\section*{Bending of a line between unequal wet gaps}

\textbf{Lecturer:} A long upright line has width $w$ and height $H$. Its foot is clamped to a rigid substrate. On its right is a gap of width $s_1$, on its left a wider gap of width $s_2>s_1$. Both gaps hold liquid up to the top of the line. I claim that the top moves toward the narrower gap by
\begin{equation}
\delta=\frac{3\gamma\cos\theta\,H^4}{E'w^3}\left(\frac1{s_1}-\frac1{s_2}\right),
\label{claim}
\end{equation}
where $\gamma$ is the surface tension of the liquid, $\theta$ its contact angle measured through the liquid, and $E'$ the plane-strain modulus of the line.

\textbf{Student:} There is liquid on both sides. Why should the line move at all?

\textbf{Lecturer:} Because the two liquids have different pressures. Let me fix the premises first.

\begin{enumerate}
\item The line is elastic, isotropic and uniform, and so long that nothing varies along it. All forces are counted per unit length of line.
\item The line is slender, $w^2\ll H^2$, and its slope is small. Cross-sections stay plane and normal to the centreline, so shear strain is dropped.
\item Each meniscus meets its walls at the top, with the same $\gamma$ and the same $\theta$ in both gaps, and $0<\theta<\pi/2$.
\item The liquids in the two gaps are separate pools. Each is at rest, and gravity is dropped.
\item The load is evaluated for upright lines, before they bend.
\end{enumerate}

The coordinate $x$ points right, toward the narrow gap, and $z$ points up from the foot. A positive displacement $u(z)$ is a displacement toward the narrow gap.

\subsection*{The pressure in one gap}

\textbf{Student:} Then start with one gap. Where does its pressure come from?

\textbf{Lecturer:} From the curved surface. Take a gap of width $s$, put $x=0$ at its middle for the moment, and let $y(x)$ be the height of the meniscus. Let $p_0$ be the gas pressure and $p$ the liquid pressure. The Young--Laplace law for a surface curved in one direction reads
\begin{equation}
p_0-p=\gamma\,\frac{d}{dx}\left(\frac{y'}{\sqrt{1+y'^2}}\right).
\label{yl}
\end{equation}
A surface that curves upward at its edges has a positive right-hand side, so the liquid below it is at a lower pressure than the gas.

\textbf{Student:} You still need the shape $y(x)$.

\textbf{Lecturer:} The slopes at the walls are enough. Without gravity $p$ is the same everywhere in the resting liquid, so the left side is a constant. Integrate from $x=-s/2$ to $x=s/2$:
\begin{equation}
(p_0-p)\,s=\gamma\left[\frac{y'}{\sqrt{1+y'^2}}\right]_{-s/2}^{s/2}.
\end{equation}
At the right wall the surface makes the angle $\theta$ with the vertical, so $y'=\cot\theta$. Since $\sqrt{1+\cot^2\theta}=1/\sin\theta$, the bracketed quantity there equals $\cos\theta$. At the left wall the slope is opposite and the quantity equals $-\cos\theta$. Hence
\begin{equation}
p_0-p=\frac{2\gamma\cos\theta}{s}.
\label{laplace}
\end{equation}
The constant curvature also gives the shape: a circular arc of radius $s/(2\cos\theta)$.

\textbf{Student:} An arc sags in the middle. Is the side wall still wet over its full height?

\textbf{Lecturer:} Yes, because premise 3 puts the contact lines at the top. The sag is the radius minus its vertical projection at the wall:
\begin{equation}
\frac{s}{2\cos\theta}(1-\sin\theta)=\frac s2\,\frac{\cos\theta}{1+\sin\theta}<\frac s2 .
\end{equation}
So the meniscus also clears the floor whenever $s/2<H$, which I add to premise 3.

\subsection*{The net load on the line}

\textbf{Student:} By \eqref{laplace} the narrow gap has the lower pressure. Then the line is sucked into it?

\textbf{Lecturer:} The net force is toward it, whatever the signs of the two pressures. The wide-gap liquid exerts the force $p_2$ per unit area on the left face, counted toward positive $x$. The narrow-gap liquid exerts the force $p_1$ per unit area on the right face, counted toward negative $x$. The net force per unit area of side wall is
\begin{equation}
q=p_2-p_1=2\gamma\cos\theta\left(\frac1{s_1}-\frac1{s_2}\right)>0 .
\label{q}
\end{equation}
The gas pressure has cancelled, and $q$ does not depend on $z$.

\textbf{Student:} The two gaps could be joined around the end of the line. Liquid would then flow until the pressures agree.

\textbf{Lecturer:} That is why premise 4 says separate pools. In a joined pool at rest $p_1=p_2$, and \eqref{laplace} then cannot hold in both gaps with one $\theta$, since $s_1\neq s_2$. Premise 3 would fail with it, and so would \eqref{q}.

\textbf{Student:} You have also left out a force. The surface itself pulls on the wall where it ends.

\textbf{Lecturer:} It does, so we must add up the pulls. At the right face the liquid surface pulls the line to the right with a horizontal force $\gamma\sin\theta$ per unit length. At the left face it pulls to the left with the same force. Both act at the same height, so they cancel in force and in moment.

\textbf{Student:} And the vertical parts?

\textbf{Lecturer:} The two contact lines are mirror images with the same materials and the same angle. Whatever vertical force acts at $x=w/2$ from the centreline, an equal one acts at $x=-w/2$. Their moments about the centreline cancel. What remains is a force along the line, which has no lever arm while the line is upright. By premise 5 it drops out of the bending load.

\textbf{Student:} So equal surface tension and equal angle do two jobs.

\textbf{Lecturer:} Yes. They give \eqref{q} its common factor, and they remove the contact-line forces from the bending load on the upright line. If the surfactant left different values $\gamma_1,\theta_1$ and $\gamma_2,\theta_2$ in the two gaps, the pressure load would be
\begin{equation}
2\left(\frac{\gamma_1\cos\theta_1}{s_1}-\frac{\gamma_2\cos\theta_2}{s_2}\right),
\end{equation}
and a horizontal force $\gamma_1\sin\theta_1-\gamma_2\sin\theta_2$ would act at the top as well.

\textbf{Student:} Can I treat an empty gap on the left by letting $s_2\to\infty$?

\textbf{Lecturer:} No. That limit removes the pressure difference across the left meniscus, but it keeps the contact line. An empty gap has no contact line, so the pull $\gamma\sin\theta$ on the right would be unbalanced. Formula \eqref{claim} is for two filled gaps.

\subsection*{The bending stiffness}

\textbf{Student:} Now the elastic part. Why $E'$ and not Young's modulus $E$?

\textbf{Lecturer:} Because the line is long. Let $\ell$ denote the direction along it. Bending stretches one side of the line vertically, and that side would like to contract along $\ell$. Premise 1 forbids this, since no displacement varies along the line: $\varepsilon_{\ell\ell}=0$. Consider first the bending stress $\sigma_{zz}$ without stress across the width. Hooke's law, with Poisson's ratio $\nu$, gives
\begin{equation}
0=\varepsilon_{\ell\ell}=\frac{\sigma_{\ell\ell}-\nu\sigma_{zz}}{E}
\quad\Rightarrow\quad \sigma_{\ell\ell}=\nu\sigma_{zz}.
\end{equation}
Insert this in the vertical strain:
\begin{equation}
\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\sigma_{\ell\ell}}{E}
=\frac{1-\nu^2}{E}\,\sigma_{zz}=\frac{\sigma_{zz}}{E'},
\qquad E'=\frac{E}{1-\nu^2}.
\label{ep}
\end{equation}

\textbf{Student:} But there is stress across the width. The liquid loads both faces.

\textbf{Lecturer:} Split it into its mean and the rest. The mean, $-(p_1+p_2)/2$, is uniform across the width. It changes the vertical strain equally on both sides and produces no curvature. The rest changes by $q$ from face to face. I shall show in a moment that the bending stress at the foot is larger than $q$ by the factor $3H^2/w^2$. Premise 2 then lets us drop the rest.

\textbf{Student:} I will hold you to that. How does strain become curvature?

\textbf{Lecturer:} Measure $x$ from the centreline of the line now. When the line bends toward positive $x$, $u''>0$, and the left side is stretched. Plane cross-sections give a bending strain $\varepsilon_{zz}=-x\,u''$. The internal moment per unit length of line is
\begin{equation}
M=-\int_{-w/2}^{w/2}x\,\sigma_{zz}\,dx
=E'u''\int_{-w/2}^{w/2}x^2\,dx=\frac{E'w^3}{12}\,u''.
\label{mom}
\end{equation}
The small slope has been used to write the curvature as $u''$.

\subsection*{The deflection}

\textbf{Lecturer:} Cut the line at height $z$. The part above the cut carries the load $q$ from $z$ to $H$. A strip at height $\zeta$ has the lever arm $\zeta-z$, so balance of moments requires
\begin{equation}
M(z)=\int_z^H q\,(\zeta-z)\,d\zeta=\frac q2\,(H-z)^2 .
\label{mz}
\end{equation}
The top is free, and indeed $M(H)=0$. Here is the factor I owed you. At the foot $M(0)=qH^2/2$. By \eqref{mom} the stress at a face has the size $12M(0)(w/2)/w^3=3qH^2/w^2$.

\textbf{Student:} Accepted. Now combine \eqref{mom} and \eqref{mz}.

\textbf{Lecturer:} They give
\begin{equation}
u''(z)=\frac{6q}{E'w^3}\,(H-z)^2 .
\end{equation}
The clamp demands $u(0)=0$ and $u'(0)=0$. Integrate once from the foot:
\begin{equation}
u'(z)=\frac{2q}{E'w^3}\left[H^3-(H-z)^3\right].
\label{slope}
\end{equation}
Expand the bracket to $3H^2z-3Hz^2+z^3$ and integrate again:
\begin{equation}
u(z)=\frac{q}{2E'w^3}\left(6H^2z^2-4Hz^3+z^4\right).
\label{shape}
\end{equation}
At $z=H$ the bracket is $3H^4$, so
\begin{equation}
\delta=u(H)=\frac{3qH^4}{2E'w^3}.
\label{tip}
\end{equation}

\textbf{Student:} One slip in those integrations would change the factor. Is there a second route?

\textbf{Lecturer:} Use the unit-load theorem for a linear elastic beam. A unit force at the top gives the moment $H-z$ at height $z$. The tip deflection is the integral of this moment times the actual curvature:
\begin{equation}
\delta=\int_0^H (H-z)\,\frac{6q}{E'w^3}(H-z)^2\,dz
=\frac{6q}{E'w^3}\,\frac{H^4}{4}=\frac{3qH^4}{2E'w^3}.
\end{equation}
The two routes agree. Now put \eqref{q} into \eqref{tip}. The factor 2 in the load cancels the 2 in the denominator, and the result is \eqref{claim}.

\textbf{Student:} Equal gaps give zero, and exchanging the gaps changes the sign. That fits the mirror symmetry.

\subsection*{What bending does to the load}

\textbf{Student:} I still object to premise 5. As the line bends, the narrow gap becomes narrower and pulls harder.

\textbf{Lecturer:} True, so let us see in what sense \eqref{claim} stands. Hold $\theta$ and all dimensions fixed, and regard $\gamma$ as a small parameter. Every capillary force is $\gamma$ times a function of the shape. The shape differs from the upright one by an amount of order $\gamma$. If the function is smooth, the force differs from its upright value by an amount of order $\gamma^2$. This covers the changed gaps, the tilted walls, the motion of neighbouring lines and the lever arm of the vertical force. Formula \eqref{claim} is therefore the term of first order in $\gamma$.

\textbf{Student:} That tells me the order, not the size.

\textbf{Lecturer:} We can find the size of the effect of the changing gap widths: the right gap narrows and the left gap widens. Hold the neighbours upright, keep the menisci at the top with angle $\theta$, and keep the change of both gap widths alone. The pressure in each gap is set by the width at the meniscus, so the load stays uniform along the height. With
\begin{equation}
C=\frac{3\gamma\cos\theta\,H^4}{E'w^3}
\end{equation}
the new deflection $\delta_*$ obeys
\begin{equation}
\delta_*=C\left(\frac1{s_1-\delta_*}-\frac1{s_2+\delta_*}\right).
\label{self}
\end{equation}
Expand the right side to first order in $\delta_*$:
\begin{equation}
\delta_*\simeq\delta+K\delta_*,\qquad
K=C\left(\frac1{s_1^2}+\frac1{s_2^2}\right),
\end{equation}
and therefore
\begin{equation}
\delta_*\simeq\frac{\delta}{1-K}\qquad(K<1).
\label{fb}
\end{equation}

\textbf{Student:} So a small ratio $\delta/s_1$ does not suffice?

\textbf{Lecturer:} It does not. Nearly equal gaps make $\delta$ small through the difference $1/s_1-1/s_2$, but $K$ contains a sum. For this effect to be a small correction, $K$ itself must be small.

\subsection*{Spin-on carbon lines in a surfactant rinse}

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Take a model of spin-on carbon lines that are 20 nm wide and 80 nm high, with gaps of 20 nm and 24 nm. For the carbon I assume $E=$ 10 GPa and $\nu=$ 0.3. For the surfactant solution I assume $\gamma=$ 0.03 N/m and $\theta=$ 60 degrees. The results belong to this model.

First the modulus: \eqref{ep} gives $E'=$ 11.0 GPa. Next the pressures: by \eqref{laplace} the liquid lies 1.50 MPa below the gas in the narrow gap and 1.25 MPa below it in the wide gap. The net load is $q=$ 0.250 MPa.

\textbf{Student:} If the gas is at 1 atm, the absolute pressure in the narrow gap comes out as −1.40 MPa. That is negative.

\textbf{Lecturer:} The liquid is then under tension. A continuous liquid filling the gap was a premise, so the model assumes that no vapour bubble opens. With that, \eqref{claim} gives
\begin{equation}
\delta=\text{0.175 nm toward the narrower gap.}
\end{equation}

\textbf{Student:} Check the slope and the slenderness.

\textbf{Lecturer:} From \eqref{slope} and \eqref{tip} the slope at the top is $4\delta/(3H)=$ 0.00291, which is below one hundredth. The stress factor $3H^2/w^2$ is 48.

\textbf{Student:} And the contact-line forces? I want to know whether their cancellation matters here.

\textbf{Lecturer:} One horizontal pull is $\gamma\sin\theta=$ 0.0260 N/m, while the whole pressure load is $qH=$ 0.0200 N/m. The single pull is the larger of the two. A force $P$ at the top gives the moment $P(H-z)$, and the unit-load theorem gives the deflection
\begin{equation}
\frac{12P}{E'w^3}\int_0^H(H-z)^2\,dz=\frac{4PH^3}{E'w^3}.
\end{equation}
One unbalanced pull would thus move the top by 0.605 nm, more than $\delta$ itself. The equality of $\gamma$ and $\theta$ on the two sides is essential to the result.

\textbf{Student:} Last, the changing gap widths.

\textbf{Lecturer:} Here $K=$ 0.0888. Solving \eqref{self} numerically gives $\delta_*=$ 0.192 nm, which is 9.8 percent above the first-order value. Formula \eqref{fb} gives 0.192 nm. So for these lines the first-order deflection is 0.175 nm, and the change of both gap widths, taken alone with the neighbours held upright, raises it to 0.192 nm.

The deflection $\delta_*$ bends upward away from the straight line of the first-order $\delta$ as the surface tension grows. Both are plotted against $\gamma$ for lines 20 nm wide and 80 nm high between gaps of 20 nm and 24 nm, with $\theta=$ 60 degrees, $E=$ 10 GPa and $\nu=$ 0.3 held fixed. At the marked value, $\gamma=$ 0.03 N/m, the two are still close together.

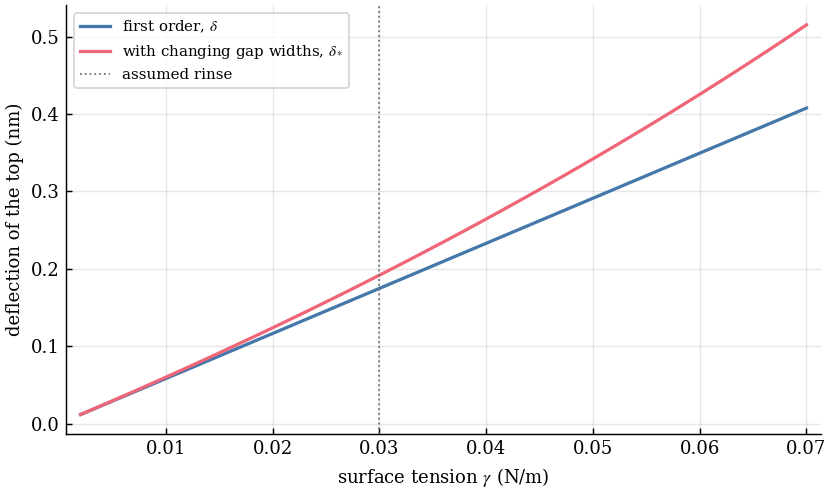

